\section*{McLean kinetics of boundary segregation and its response to changed conditions}

\subsection*{Statement}

A planar boundary separates two semi-infinite grains. It is treated as a slab of thickness $\delta$ with a uniform dopant concentration $c_b(t)$, counted per unit volume, so that it holds $N=\delta c_b$ atoms per unit area. The concentration in either grain is $c(x,t)$, where $x\ge 0$ is the distance from the adjacent face of the slab. The premises are these:
\begin{enumerate}
\item The anneal is isothermal, and the dopant moves in the grains by Fick's law with a constant diffusivity $D$.
\item At $t=0$ both grains have the uniform concentration $c_0$, and the slab has the concentration $c_{b0}$.
\item For $t>0$ each face is in local equilibrium with the slab, $c_b(t)=s\,c(0,t)$. The segregation ratio $s$ is independent of concentration and time.
\item Dopant is conserved, and nothing varies along the boundary.
\end{enumerate}

\paragraph{Filling law.} The slab tends to the concentration $c_{b\infty}=sc_0$, that is, to the content $N_\infty=s\delta c_0$. For $c_{b0}\ne c_{b\infty}$ the completed fraction of this change is given by McLean's formula,
\begin{equation}\label{eq:fill}
\frac{c_b-c_{b0}}{c_{b\infty}-c_{b0}}=F(z)=1-e^{z^2}\operatorname{erfc}z,
\qquad z=\frac{2\sqrt{Dt}}{s\delta}.
\end{equation}
The length and time scales are
\begin{equation}\label{eq:scales}
\ell=\frac{s\delta}{2},\qquad \tau=\frac{\ell^2}{D}=\frac{s^2\delta^2}{4D},
\qquad z=\frac{\sqrt{Dt}}{\ell}=\sqrt{\frac{t}{\tau}} .
\end{equation}
Since $N_\infty=2\ell c_0$, a layer of depth $\ell$ in each grain initially contains as much dopant as the boundary holds at equilibrium. The root of $F=1/2$ is $z=0.769$, so the half-time is $t_{1/2}=0.591\,\tau$.

\paragraph{Response law.} Define the logarithmic slope
\begin{equation}\label{eq:eta}
\eta(z)=\frac{d\ln F}{d\ln z}=\frac{2z}{F}\left[\frac{1}{\sqrt{\pi}}-z(1-F)\right].
\end{equation}
It decreases strictly from 1 at $z\to0$ to 0 at $z\to\infty$. An initially empty boundary holds $N=N_\infty F(z)$, and small changes of the parameters give
\begin{equation}\label{eq:response}
d\ln N=d\ln c_0+(1-\eta)\,d\ln(s\delta)+\frac{\eta}{2}\,d\ln(Dt).
\end{equation}
Thus $\eta$ is the weight of the supply by diffusion, and $1-\eta$ is the weight of the capacity $s\delta$. Finite changes obey two bounds, in which a tilde marks a value after the change and $\eta$ is taken before it:
\begin{equation}\label{eq:bracket}
1<\frac{F(\lambda z)}{F(z)}<\lambda\qquad(\lambda>1),
\end{equation}
\begin{equation}\label{eq:tangent}
\frac{\tilde N}{N}=\frac{\tilde N_\infty}{N_\infty}\,\frac{F(\tilde z)}{F(z)}
\le\frac{\tilde N_\infty}{N_\infty}\left(\frac{\tilde z}{z}\right)^{\eta}.
\end{equation}
The right side of \eqref{eq:tangent} is called the tangent estimate below.

\paragraph{Temperature law.} Let the diffusivity and the segregation ratio have the Arrhenius forms
\begin{equation}\label{eq:arrhenius}
D=D_0e^{-E/k_BT},\qquad s=s_0e^{Q/k_BT},
\end{equation}
with an activation energy $E>0$ and a binding energy $Q>0$, and let $D_0$, $s_0$, $E$, $Q$ and $\delta$ be independent of the temperature $T$. For anneals of equal duration and equal $c_0$ that start from an empty boundary,
\begin{equation}\label{eq:temp}
\frac{\partial\ln N}{\partial T}=\frac{E/2+Q}{k_BT^2}\,(\eta-\eta_*),
\qquad \eta_*=\frac{Q}{E/2+Q}.
\end{equation}
Let $z_*$ be the root of $\eta(z_*)=\eta_*$. A hotter anneal leaves more dopant in the boundary while $z<z_*$, and less when $z>z_*$. The content is greatest at the temperature $T_*$ given by
\begin{equation}\label{eq:tstar}
k_BT_*=\frac{E/2+Q}{\ln\left[2\sqrt{D_0t}/(s_0\delta z_*)\right]},
\end{equation}
provided that the logarithm is positive.

\subsection*{Question}

Antimony at the boundary of a silicon bicrystal is represented by a model with the assumed parameters $D_0=10\ \mathrm{cm^2/s}$, $E=4$~eV, $s_0=1$, $Q=0.5$~eV and $\delta=0.5$~nm. All numerical results below belong to this model and are not properties of the real boundary. In the reference anneal the grains contain $c_0=1.0 \times 10^{18}\ \mathrm{cm^{-3}}$, the boundary starts empty, and the sample is held at $T=1300$~K for $t=1800$~s.

In which direction, and by how much, does the antimony content of the boundary change when one of the following is altered: the doping, the duration, the segregation ratio, the access to one grain, the doping of one grain, the initial content, or the temperature?

\subsection*{Answer}

For the reference anneal, \eqref{eq:arrhenius} gives $D=3.11 \times 10^{-15}\ \mathrm{cm^2/s}$ and $s=86.8$. Then $\ell=21.7$~nm, $\tau=1510$~s and $t_{1/2}=895$~s. The anneal reaches $z=1.09$, where $F=0.596$ and $\eta=0.452$. The boundary holds $N=2.59 \times 10^{12}\ \mathrm{cm^{-2}}$, against $N_\infty=4.34 \times 10^{12}\ \mathrm{cm^{-2}}$ at equilibrium. Each change below is made separately from this reference.

\paragraph{1. The doping of both grains is doubled.} The concentration $c_0$ enters $N_\infty$ but not $z$, because the supply and the equilibrium content grow in the same proportion. The content therefore doubles at every time, while $F$ and $t_{1/2}$ are unchanged. The result is $\tilde N=5.17 \times 10^{12}\ \mathrm{cm^{-2}}$.

\paragraph{2. The duration is doubled.} The diffusion length $\sqrt{Dt}$, and with it $z$, grows by $\sqrt2$ at fixed $N_\infty$. By \eqref{eq:bracket} the content rises, by a factor below $\sqrt2$. The tangent estimate is $2^{\eta/2}=1.17$. Calculation with \eqref{eq:fill} gives $\tilde F=0.685$ and $\tilde N/N=1.15$. Doubling $D$ at fixed $t$ has the same effect on $N$, and it halves $t_{1/2}$.

\paragraph{3. The segregation ratio is doubled.} The equilibrium content doubles, but it must be drawn from twice the depth, so $z$ is halved and $t_{1/2}$ is multiplied by 4. By \eqref{eq:bracket} the fraction $F$ falls, though it keeps more than half its value. The boundary is thus further from equilibrium and yet holds more antimony, by a factor between 1 and 2. The tangent estimate is $2^{1-\eta}=1.46$. Calculation gives $\tilde F=0.407$ and $\tilde N/N=1.37$.

Doubling $\delta$ instead has the same effect on $F$ and $N$, which depend on the product $s\delta$. The concentration $c_b=N/\delta$ then falls, to $0.683$ of its reference value.

\paragraph{4. One face is sealed.} If one face passes no dopant, the boundary is fed by a single grain. The filling law then holds with $\ell=s\delta$ and with $N_\infty$ unchanged, as proved below. Again $z$ is halved and $t_{1/2}$ is multiplied by 4, but now no gain in capacity offsets this. The content falls, by a factor between $1/2$ and 1. The tangent estimate is $2^{-\eta}=0.731$, and calculation gives $\tilde N/N=0.683$.

\paragraph{5. One grain is initially undoped.} Both faces remain open and both grains keep the diffusivity $D$. The boundary then fills as if each grain had the mean concentration $c_0/2$, as proved below. The fraction $F$ and the half-time are unchanged, and the content is halved, to $\tilde N=1.29 \times 10^{12}\ \mathrm{cm^{-2}}$. This loss exceeds that of change 4, because the undoped grain withdraws antimony from the boundary and the sealed grain does not.

\paragraph{6. The boundary starts half full.} With an initial content $N_0=\delta c_{b0}$, the filling law reads
\begin{equation}\label{eq:preload}
N=N_\infty F+N_0(1-F).
\end{equation}
The initial content does not enter $z$, so the half-time is unchanged. Preloading raises the final content by less than the amount preloaded, since it reduces the difference $N_\infty-N_0$ that drives the inflow. For $N_0=N_\infty/2$ the uptake during the anneal is halved, and $\tilde N/N=(1+F)/(2F)=1.34$.

\paragraph{7. The temperature is raised by $25$~K.} Heating raises $D$ and lowers $s$. Both shorten $\tau$, which varies as $e^{(E+2Q)/k_BT}$; here $\tau$ is multiplied by $0.431$. The fraction $F$ therefore rises. The equilibrium content falls with $s$, by the factor $0.919$, so the sign of the net change must be taken from \eqref{eq:temp}.

The model has $\eta_*=0.200$ and $z_*=2.98$. The reference anneal has $\eta>\eta_*$, and the hotter one reaches $\tilde z=1.66$, still below $z_*$. The content must rise. The initial slope is $\partial\ln N/\partial T=0.00433\ \mathrm{K^{-1}}$, and the tangent estimate is $1.11$. Calculation gives $\tilde F=0.703$ and $\tilde N/N=1.08$. For this duration the content peaks at $T_*=1361$~K.

At the reference temperature the slope changes sign at the duration $t_*=z_*^2\tau=1.34 \times 10^{4}$~s. A long anneal of $36000$~s lies beyond it, with $z=4.88$, $F=0.887$ and $\eta=0.123<\eta_*$. The same temperature step must now lower the content. The tangent estimate is $0.968$, and calculation gives $\tilde N/N=0.959$ relative to the long anneal at the reference temperature.

The temperature $T$ is varied in the figure, which shows the content $N$ of an initially empty boundary after 1800 s and after 36000 s, together with $N_\infty$, all at $c_0=1.0 \times 10^{18}\ \mathrm{cm^{-3}}$. Each content first rises with $T$, while the supply by diffusion limits it, and then falls as it approaches the decreasing equilibrium content. The longer duration moves the maximum from 1361 K down to 1272 K, so the two curves have opposite slopes at the reference temperature of 1300 K.

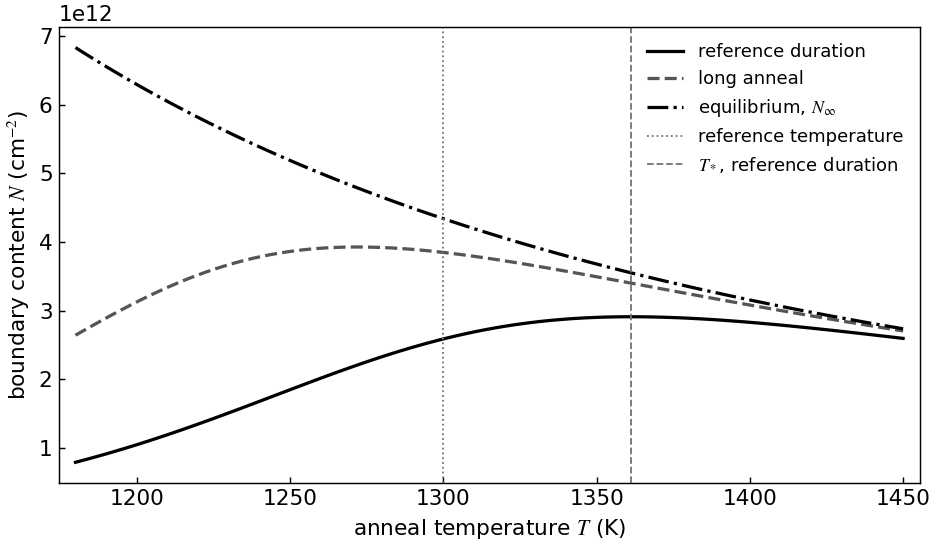

\begin{center}
\begin{tabular}{lccccc}
\hline
Change & $\tilde N_\infty/N_\infty$ & $\tilde z/z$ & $\tilde F$ & Tangent estimate & $\tilde N/N$\\
\hline
$c_0$ doubled & 2 & 1 & $0.596$ & 2 & 2\\
$t$ or $D$ doubled & 1 & $\sqrt2$ & $0.685$ & $1.17$ & $1.15$\\
$s$ or $\delta$ doubled & 2 & $1/2$ & $0.407$ & $1.46$ & $1.37$\\
One face sealed & 1 & $1/2$ & $0.407$ & $0.731$ & $0.683$\\
One grain undoped & $1/2$ & 1 & $0.596$ & $1/2$ & $1/2$\\
Half full at the start & 1 & 1 & $0.596$ & -- & $1.34$\\
Hotter, reference duration & $0.919$ & $1.52$ & $0.703$ & $1.11$ & $1.08$\\
Hotter, long anneal & $0.919$ & $1.52$ & $0.925$ & $0.968$ & $0.959$\\
\hline
\end{tabular}
\end{center}

\subsection*{Proofs}

\paragraph{Filling law.} By symmetry both grains have the same profile, and each delivers the flux $D\,\partial c/\partial x$ to the slab. The premises give
\begin{equation}\label{eq:pde}
\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad
\delta\frac{dc_b}{dt}=2D\left.\frac{\partial c}{\partial x}\right|_{x=0}.
\end{equation}
Let a hat denote the Laplace transform in time, with variable $p$. The transformed diffusion equation with the initial value $c_0$ has the bounded solution
\begin{equation}
\hat c=\frac{c_0}{p}+A\,e^{-x\sqrt{p/D}},
\end{equation}
and local equilibrium gives $\hat c_b=s(c_0/p+A)$. The balance in \eqref{eq:pde} becomes $\delta(p\hat c_b-c_{b0})=-2\sqrt{Dp}\,A$. Solving for $A$,
\begin{equation}
A=-\frac{c_0-c_{b0}/s}{\sqrt p\,(\sqrt p+k)},\qquad k=\frac{2\sqrt D}{s\delta}=\frac{1}{\sqrt\tau}.
\end{equation}
For $a\ge0$, the function $e^{ak+k^2t}\operatorname{erfc}\bigl(k\sqrt t+a/(2\sqrt t)\bigr)$ has the transform $e^{-a\sqrt p}/[\sqrt p\,(\sqrt p+k)]$. With $a=x/\sqrt D$ the profile is
\begin{equation}\label{eq:profile}
c(x,t)=c_0-\left(c_0-\frac{c_{b0}}{s}\right)e^{x/\ell+z^2}
\operatorname{erfc}\left(z+\frac{x}{2\sqrt{Dt}}\right).
\end{equation}
Setting $x=0$ and multiplying by $s$ gives $c_b=sc_0-(sc_0-c_{b0})e^{z^2}\operatorname{erfc}z$, which is \eqref{eq:fill}.

\paragraph{Unequal grains.} With one face sealed, the factor 2 in the balance \eqref{eq:pde} becomes 1. The same steps give $k=\sqrt D/(s\delta)$ and $\ell=s\delta$, with the same limit $sc_0$.

With one grain undoped, let $\xi$ be the distance from the slab, counted positive in the doped grain and negative in the other. The problem is linear, so the initial state can be split into a uniform part $c_0/2$ and an odd part $\pm c_0/2$. The odd part evolves as $(c_0/2)\operatorname{erf}\bigl(\xi/(2\sqrt{Dt})\bigr)$. It vanishes at both faces and carries the same flux into one face as out of the other, so it adds nothing to $c_b$. The uniform part obeys \eqref{eq:fill} with $c_0/2$ in place of $c_0$.

\paragraph{Response law.} Differentiating \eqref{eq:fill} gives $dF/dz=2/\sqrt\pi-2z(1-F)$, and hence \eqref{eq:eta}. Shifting the integration variable in the definition of erfc by $z$ gives
\begin{equation}\label{eq:integral}
F(z)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2}\left(1-e^{-2zu}\right)du .
\end{equation}
For $z\to0$ this yields $F\sim2z/\sqrt\pi$, so $\eta\to1$. In that limit an initially empty boundary holds $N\sim4c_0\sqrt{Dt/\pi}$, independent of $s$ and $\delta$. For $z\to\infty$ both $1-F$ and $z\,dF/dz$ behave as $1/(\sqrt\pi z)$, so $F\to1$ and $\eta\to0$.

To show that $\eta$ decreases in between, put $u=e^v$ and $z=e^w$ in \eqref{eq:integral}. Apart from a constant, the logarithm of the integrand with respect to $v$ is
\begin{equation}
v-e^{2v}+\ln\left(1-e^{-y}\right),\qquad y=2e^{v+w}.
\end{equation}
The first two terms are concave in $v$. The last term is concave in $v+w$, because its derivative with respect to $v+w$ is $y/(e^y-1)$, which decreases as $y$ grows. The integrand is therefore jointly log-concave in $v$ and $w$. By Pr\'ekopa's theorem, integrating such a function over one variable leaves a log-concave function of the other. Hence $\ln F$ is concave in $\ln z$, and $\eta$ does not increase. Being analytic and not constant, $\eta$ decreases strictly, and $0<\eta<1$.

Integrating $0<\eta<1$ over $\ln z$ from $z$ to $\lambda z$ gives \eqref{eq:bracket}. A concave function lies on or below its tangent, which gives \eqref{eq:tangent}. Finally, $d\ln N=d\ln N_\infty+\eta\,d\ln z$, with $d\ln N_\infty=d\ln c_0+d\ln(s\delta)$ and $d\ln z=\tfrac12d\ln(Dt)-d\ln(s\delta)$, gives \eqref{eq:response}.

\paragraph{Temperature law.} From \eqref{eq:arrhenius}, $d\ln D/dT=E/(k_BT^2)$ and $d\ln s/dT=-Q/(k_BT^2)$. Insertion in \eqref{eq:response} gives
\begin{equation}
\frac{\partial\ln N}{\partial T}=\frac{\eta E/2-(1-\eta)Q}{k_BT^2},
\end{equation}
which rearranges to \eqref{eq:temp}. Since $0<\eta_*<1$ and $\eta$ decreases strictly from 1 to 0, there is a single root $z_*$. At fixed duration,
\begin{equation}
z=\frac{2\sqrt{D_0t}}{s_0\delta}\,e^{-(E/2+Q)/k_BT}
\end{equation}
increases with $T$ from zero towards its prefactor. If that prefactor exceeds $z_*$, the slope \eqref{eq:temp} passes once from positive to negative values, so $N$ has a single maximum. Setting $z=z_*$ locates it at the temperature \eqref{eq:tstar}.